Reciprocal hydrogen pressure rises in two coupled EUV chambers

A source compartment (1) and an optics compartment (2) share one thin aperture, and each has its own pump. This two-chamber model gives the pressure rise in either compartment caused by gas admitted to the other.

Premises and conventions

Both chambers hold hydrogen at the same temperature T, each with a uniform pressure pᵢ and a Maxwell velocity distribution. Flow through the aperture is molecular. Pump i removes the throughput Sᵢpᵢ with constant speed Sᵢ > 0. A gas load Qᵢ is the molecular inflow rate times kT, so its unit is Pa m³/s.

Molecules of mass m cross an aperture of area A from chamber i at the rate (pᵢ/kT)Av̄/4, where v̄ = √(8kT/πm). Multiplying by kT and subtracting the two directions gives the net throughput from 1 to 2:

C(p₁ − p₂), with C = Av̄/4.

The same C serves both directions because T and m are the same on both sides.

Closed solution

In the steady state, each load equals the outflow from its chamber:

Q₁ = (S₁ + C)p₁ − Cp₂
Q₂ = −Cp₁ + (S₂ + C)p₂

First admit gas to the source alone, so Q₂ = 0. The second line gives p₁ = (S₂ + C)p₂/C. Inserting this in the first line gives

p₂/Q₁ = C/D, with D = S₁S₂ + C(S₁ + S₂).

Now admit gas to the optics alone. The same elimination with 1 and 2 exchanged leaves D unchanged, so

p₁/Q₂ = C/D.

The two cross-responses are equal even when S₁ ≠ S₂. The self-responses are p₁/Q₁ = (S₂ + C)/D and p₂/Q₂ = (S₁ + C)/D. Since the balances are linear, constant background loads cancel from pressure differences, and the same coefficients give the rises above any steady background.

Numbers

Take T = 295 K, m = 2.016 amu, and assumed values S₁ = 2 m³/s, S₂ = 0.5 m³/s and an aperture diameter of 20 mm. Then C = 0.138 m³/s. A test load of 0.001 Pa m³/s, with no other load, gives:

Load in source: p₁ = 4.74 × 10⁻⁴ Pa, p₂ = 1.03 × 10⁻⁴ Pa
Load in optics: p₁ = 1.03 × 10⁻⁴ Pa, p₂ = 0.00159 Pa

For an assumed molecular collision diameter of 0.3 nm, the mean free path at the highest of these pressures is 320 times the aperture diameter, consistent with molecular flow through the aperture.

The pressure rise in each chamber is plotted against the aperture diameter for the test load of 0.001 Pa m³/s admitted to one chamber at a time, with T = 295 K, m = 2.016 amu, S₁ = 2 m³/s and S₂ = 0.5 m³/s held fixed. A single curve serves both cross-responses at every diameter. It climbs as the aperture widens, while the two self-responses fall and the three curves draw together.

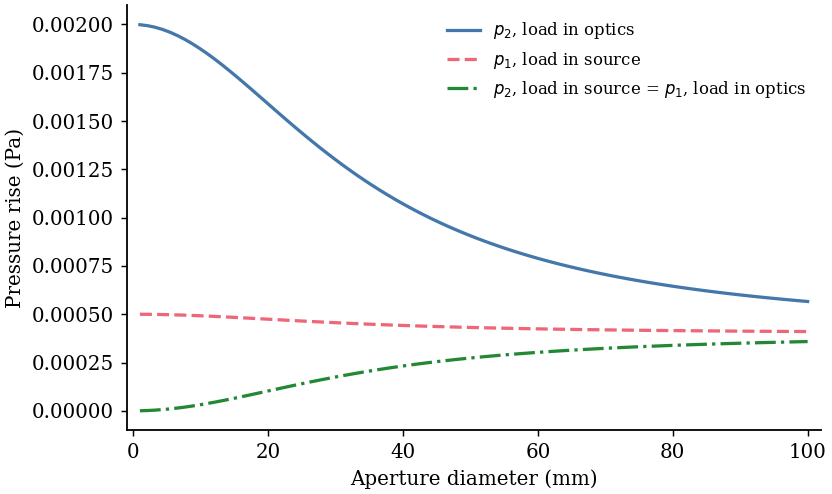

Equal pressure rises do not mean equal transferred throughputs. The optics pump removes a fraction S₂C/D = 0.0514 of a source load, while the source pump removes S₁C/D = 0.205 of an optics load.

Comparison with the general statement

For N chambers under the same premises, with pump speeds Sᵢ ≥ 0, the balances read GP = Q. Here Gᵢᵢ = Sᵢ + Σⱼ≠ᵢ Cᵢⱼ and Gᵢⱼ = −Cᵢⱼ for i ≠ j, with Cᵢⱼ = Cⱼᵢ ≥ 0. For any real vector x,

xᵀGx = Σᵢ Sᵢxᵢ² + Σᵢ<ⱼ Cᵢⱼ(xᵢ − xⱼ)².

If every chamber has a pump or a connected path to a pumped chamber, this sum vanishes only for x = 0. G is then invertible. With R = G⁻¹, the symmetry Gᵀ = G gives Rᵀ = R, hence

∂pᵢ/∂Qⱼ = Rᵢⱼ = Rⱼᵢ = ∂pⱼ/∂Qᵢ.

For N = 2, R₁₂ = R₂₁ = C/D, as found by elimination. A known hydrogen leak in the optics and a gauge in the source therefore determine the rise that the same leak in the source would cause in the optics.